\section*{Half-incorporation limit for As$_4$ and As$_2$}

An As$_4$ molecule carries twice as many arsenic atoms as an As$_2$ molecule. If As$_4$ reacts in pairs and each pair gives one molecule back to the vacuum, this advantage cancels: both species must supply at least one molecule for every two group-III atoms. The derivation counts molecules first, then adds rate laws to show how the limits are approached.

\section{Quantities and premises}

All surface densities and fluxes are divided by the density $N_s$ of group-III sites in one (001) monolayer. A flux therefore has the unit s$^{-1}$ and counts particles per site and second. One monolayer of compound contains one group-III atom and one arsenic atom per site, so a growth rate in monolayers per second equals the rate of incorporation of either element per site.

The symbols are:
\begin{itemize}
\item $G$: arriving flux of group-III atoms, the $J_{\mathrm{III}}$ of a flux calibration;
\item $J_2$, $J_4$: arriving fluxes of As$_2$ and As$_4$, counted in molecules;
\item $F_2=2J_2$, $F_4=4J_4$: the same fluxes, counted in arsenic atoms;
\item $R_2$, $R_4$: rates of the incorporation reactions, counted in reaction events;
\item $D_2$, $D_4$: rates at which adsorbed molecules desorb without having reacted;
\item $s_2$, $s_4$: incorporation fractions, defined as arsenic atoms incorporated divided by arsenic atoms arriving.
\end{itemize}

The premises are:
\begin{enumerate}
\item Growth is steady. The densities of adsorbed molecules and of free group-III atoms, averaged over a monolayer period, do not change.
\item Every arriving group-III atom is incorporated, and incorporated arsenic stays in the crystal.
\item Every arriving arsenic molecule first enters a mobile adsorbed state. From there it either reacts or desorbs unreacted.
\item An As$_2$ molecule reacts singly and binds both its atoms to free group-III atoms.
\item As$_4$ reacts in pairs. Each event consumes two adsorbed molecules, incorporates four atoms and releases the other four as one As$_4$ molecule, which leaves the surface. As$_4$ has no other path into the crystal.
\end{enumerate}

With III standing for a free group-III atom at the surface, premises 4 and 5 read
\begin{equation}
\mathrm{As_2}+2\,\mathrm{III}\rightarrow 2\,\mathrm{III\,As},
\label{eq:r2}
\end{equation}
\begin{equation}
2\,\mathrm{As_4}+4\,\mathrm{III}\rightarrow 4\,\mathrm{III\,As}+\mathrm{As_4}(\mathrm{gas}).
\label{eq:r4}
\end{equation}
Reaction \eqref{eq:r4} has eight arsenic atoms on each side: four in the crystal and four in the released molecule on the right.

\section{Upper limits of the incorporation fractions}

Consider a beam of As$_2$. The adsorbed population gains $J_2$ molecules per site and second. It loses $D_2$ by desorption and $R_2$ by reaction, since each event uses one molecule. In the steady state gain equals loss:
\begin{equation}
J_2=D_2+R_2 .
\label{eq:b2}
\end{equation}
Each event incorporates two atoms, and each arriving molecule brings two. Hence
\begin{equation}
s_2=\frac{2R_2}{2J_2}=1-\frac{D_2}{J_2}\le 1 ,
\label{eq:s2}
\end{equation}
because $D_2$ cannot be negative. Equality holds if no molecule desorbs unreacted.

Now consider a beam of As$_4$. Each event removes two molecules from the adsorbed population. The released molecule goes to the vacuum and does not return to that population. The balance is
\begin{equation}
J_4=D_4+2R_4 .
\label{eq:b4}
\end{equation}
Each event incorporates four atoms, and each arriving molecule brings four. Therefore
\begin{equation}
s_4=\frac{4R_4}{4J_4}=\frac{1}{2}\left(1-\frac{D_4}{J_4}\right)\le\frac{1}{2} .
\label{eq:s4}
\end{equation}
Even if every arriving As$_4$ molecule takes part in a reaction, half of the arriving atoms leave again in released molecules. This is the half-incorporation limit. It follows from counting alone, without any assumption about temperature dependence or rate constants.

\section{Minimum flux for group-III-limited growth}

Growth is group-III-limited when the growth rate equals $G$. The crystal then takes up arsenic at the same rate $G$, because it contains equal numbers of both elements.

For As$_2$ this means $2R_2=G$. Inserting $R_2=G/2$ into \eqref{eq:b2} gives
\begin{equation}
J_2=\frac{G}{2}+D_2\ge\frac{G}{2},\qquad F_2=2J_2\ge G .
\label{eq:m2}
\end{equation}
For As$_4$ it means $4R_4=G$. Inserting $R_4=G/4$ into \eqref{eq:b4} gives
\begin{equation}
J_4=\frac{G}{2}+D_4\ge\frac{G}{2},\qquad F_4=4J_4\ge 2G .
\label{eq:m4}
\end{equation}
The lower bounds on the molecular fluxes are equal, while the lower bound on the atomic flux is twice as large for As$_4$. The factor of two belongs to the atoms. Applying it again to the molecular flux would count the loss twice.

\subsection*{A beam containing both species}

Suppose that both species arrive together and that \eqref{eq:r2} and \eqref{eq:r4} remain the sole incorporation reactions. Arsenic uptake then requires $2R_2+4R_4=G$, or $R_2+2R_4=G/2$. Adding \eqref{eq:b2} and \eqref{eq:b4} gives
\begin{equation}
J_2+J_4=\frac{G}{2}+D_2+D_4\ge\frac{G}{2} .
\label{eq:mix}
\end{equation}
The bound depends on the total number of arsenic molecules and not on the share of each species.

\subsection*{What the release premise contributes}

The limit $1/2$ depends on the released molecule leaving the surface. To see this, let a fraction $r$ of the released molecules return to the mobile adsorbed state, with $0\le r\le1$. An event then removes $2-r$ molecules on average, and the balance becomes
\begin{equation}
J_4=D_4+(2-r)R_4 .
\label{eq:br}
\end{equation}
Since $s_4=R_4/J_4$ still holds and $D_4\ge0$,
\begin{equation}
s_4\le\frac{1}{2-r} .
\label{eq:sr}
\end{equation}
The same bound follows from successive passes. Without unreacted desorption, the first pass incorporates half of the arriving atoms. A fraction $r/2$ of them enters a second pass, of which half is incorporated, and so on:
\begin{equation}
\frac{1}{2}\sum_{j=0}^{\infty}\left(\frac{r}{2}\right)^j=\frac{1}{2-r} .
\label{eq:series}
\end{equation}
Premise 5 sets $r=0$ and gives $1/2$. Full return, $r=1$, would raise the bound to 1. Within the pair reaction, the limit of $1/2$ thus requires that the released molecule is lost. The rest of the derivation uses $r=0$.

\section{How the limits are approached}

The incorporation fractions and required fluxes contain the unreacted desorption rates $D_2$ and $D_4$. Two rate laws now determine these rates.

\subsection*{As$_2$: a first-order reaction}

Let $n_2$ be the number of adsorbed As$_2$ molecules per site, $\tau_2$ their mean lifetime against desorption and $k_2$ their reaction rate per molecule. Then $D_2=n_2/\tau_2$ and $R_2=k_2n_2$. A molecule survives both processes up to time $t$ with probability $\exp[-(k_2+1/\tau_2)t]$, so the probability that it reacts is
\begin{equation}
s_2=\int_0^\infty k_2\,e^{-(k_2+1/\tau_2)t}\,dt=\frac{k_2\tau_2}{1+k_2\tau_2} .
\label{eq:s2k}
\end{equation}
This agrees with $R_2/(R_2+D_2)$. The fraction tends to 1 when $k_2\tau_2\to\infty$, that is, when reaction is much faster than desorption.

\subsection*{As$_4$: a second-order reaction}

Let $n$ be the number of adsorbed As$_4$ molecules per site and $\tau$ their mean lifetime against desorption. A reaction event needs two molecules to meet, so its rate is taken as $R_4=kn^2$. The coefficient $k$ counts events, and each event removes two molecules. With $D_4=n/\tau$, the balance \eqref{eq:b4} becomes
\begin{equation}
2kn^2+\frac{n}{\tau}-J_4=0 .
\label{eq:quad}
\end{equation}
A density cannot be negative, which selects the root
\begin{equation}
n=\frac{\sqrt{1+x}-1}{4k\tau},\qquad x=8k\tau^2J_4 .
\label{eq:n}
\end{equation}
The incorporation fraction is $s_4=R_4/J_4=kn^2/J_4$. Inserting \eqref{eq:n} gives
\begin{equation}
s_4=\frac{(\sqrt{1+x}-1)^2}{16k\tau^2J_4}=\frac{(\sqrt{1+x}-1)^2}{2x} .
\label{eq:s4a}
\end{equation}
Because $x=(\sqrt{1+x}-1)(\sqrt{1+x}+1)$, one factor cancels:
\begin{equation}
s_4(x)=\frac{1}{2}\,\frac{\sqrt{1+x}-1}{\sqrt{1+x}+1} .
\label{eq:s4k}
\end{equation}
Its derivative is
\begin{equation}
\frac{ds_4}{dx}=\frac{1}{2\sqrt{1+x}\,(\sqrt{1+x}+1)^2}>0 .
\label{eq:ds}
\end{equation}
The fraction rises steadily with $x$ and tends to $1/2$ for $x\to\infty$. For finite $x$ it stays below $1/2$, since the numerator in \eqref{eq:s4k} is smaller than the denominator.

The dimensionless flux $x=8k\tau^2J_4$ is varied on a logarithmic axis in the plot of $s_4$, which depends on no other parameter. The fraction reaches half of its limit, $s_4=0.25$, at $x=8$ and then approaches $1/2$ only slowly, over several decades of $x$.

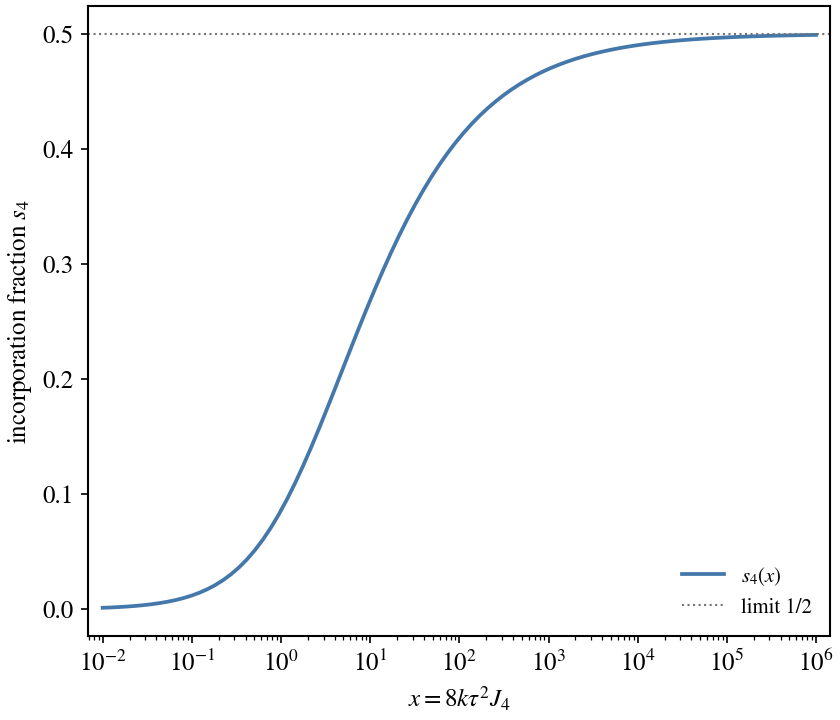

\section{Required As$_4$ flux with finite desorption}

The coefficient $k$ depends on how many free group-III atoms the surface offers. Assume that $k$ increases continuously from zero, where no such atoms are free, to a value $k_m$ at the largest free group-III density accepted for the process. The lifetime $\tau$ is taken as independent of this density.

In group-III-limited growth, $4kn^2=G$, so
\begin{equation}
n=\sqrt{\frac{G}{4k}}\ge\sqrt{\frac{G}{4k_m}} .
\label{eq:nmin}
\end{equation}
With $D_4=n/\tau$, equation \eqref{eq:m4} yields the requirement
\begin{equation}
J_4\ge J_{4,\min}=\frac{G}{2}+\frac{1}{\tau}\sqrt{\frac{G}{4k_m}} .
\label{eq:jmin}
\end{equation}
The first term is the stoichiometric minimum. The second is the flux that desorbs unreacted while the surface holds enough As$_4$ for the pair reaction to keep pace. It vanishes for $k_m\tau^2\to\infty$ at fixed $G$, so the bound $G/2$ can be approached as closely as desired.

The requirement is also sufficient for a steady state. At fixed $J_4$, the arsenic uptake $4J_4s_4(8k\tau^2J_4)$ grows continuously with $k$, starting from zero. At $k=k_m$ it also grows with $J_4$ and equals $G$ at $J_4=J_{4,\min}$. For $J_4\ge J_{4,\min}$ the uptake at $k_m$ is therefore at least $G$, and some $k\le k_m$ makes it equal to $G$. To find this value, combine $R_4=G/4$ with $n=\tau D_4=\tau(J_4-G/2)$:
\begin{equation}
k=\frac{R_4}{n^2}=\frac{G}{4\tau^2(J_4-G/2)^2} .
\label{eq:k}
\end{equation}
A larger As$_4$ flux thus lowers $k$, which means fewer free group-III atoms at the surface. The growth rate remains $G$, and the additional molecules desorb unreacted.

\section{Numerical illustration: InAs(001) from As$_4$}

Indium arrives at $G=0.2$ s$^{-1}$ per site, which gives 0.2 monolayer/s in group-III-limited growth. The chosen As$_4$ flux is $J_4=0.16$ s$^{-1}$ per site. The model uses an assumed site density $N_s=5.5$ nm$^{-2}$, an assumed As$_4$ lifetime $\tau=0.5$ s and an assumed largest pair coefficient $k_m=2000$ s$^{-1}$. Results that contain these three parameters are results of the model.

\textbf{Stoichiometric minimum.} Equations \eqref{eq:m2} and \eqref{eq:m4} give the following bounds for the two species:

\begin{center}
\begin{tabular}{lcc}
\hline
Minimum flux per site & As$_2$ & As$_4$\\
\hline
Molecules (s$^{-1}$) & 0.100 & 0.100\\
Arsenic atoms (s$^{-1}$) & 0.200 & 0.400\\
\hline
\end{tabular}
\end{center}

Multiplication by $N_s$ converts the common molecular minimum to 0.550 nm$^{-2}$ s$^{-1}$.

\textbf{Minimum with desorption.} Equation \eqref{eq:jmin} adds 0.0100 s$^{-1}$ for unreacted molecules and gives $J_{4,\min}=0.110$ s$^{-1}$ per site, or 0.605 nm$^{-2}$ s$^{-1}$. The chosen flux is larger, so growth is group-III-limited. As a check, the arsenic uptake that this flux could sustain at $k=k_m$ is 0.296 s$^{-1}$ per site, which exceeds $G$.

\textbf{Arsenic budget at the chosen flux.} The pair reaction runs at $R_4=G/4=0.0500$ s$^{-1}$ and consumes 0.100 molecules per site and second. The remaining $D_4=0.0600$ s$^{-1}$ desorb unreacted. In atoms per site and second, the budget is:

\begin{center}
\begin{tabular}{lc}
\hline
Arsenic atoms & Rate (s$^{-1}$)\\
\hline
Arriving, $4J_4$ & 0.640\\
Incorporated, $4R_4$ & 0.200\\
Released by the pair reaction, $4R_4$ & 0.200\\
Desorbed unreacted, $4D_4$ & 0.240\\
\hline
\end{tabular}
\end{center}

The last three rows add up to the first. The incorporation fraction is $s_4=R_4/J_4=0.312$, below the limit of $1/2$. The surface holds $n=\tau D_4=0.0300$ As$_4$ molecules per site, and \eqref{eq:k} gives $k=55.6$ s$^{-1}$, below $k_m$.

For this growth rate, an As$_4$ beam must therefore deliver at least 0.400 arsenic atoms per site and second by stoichiometry alone, although the crystal incorporates 0.2.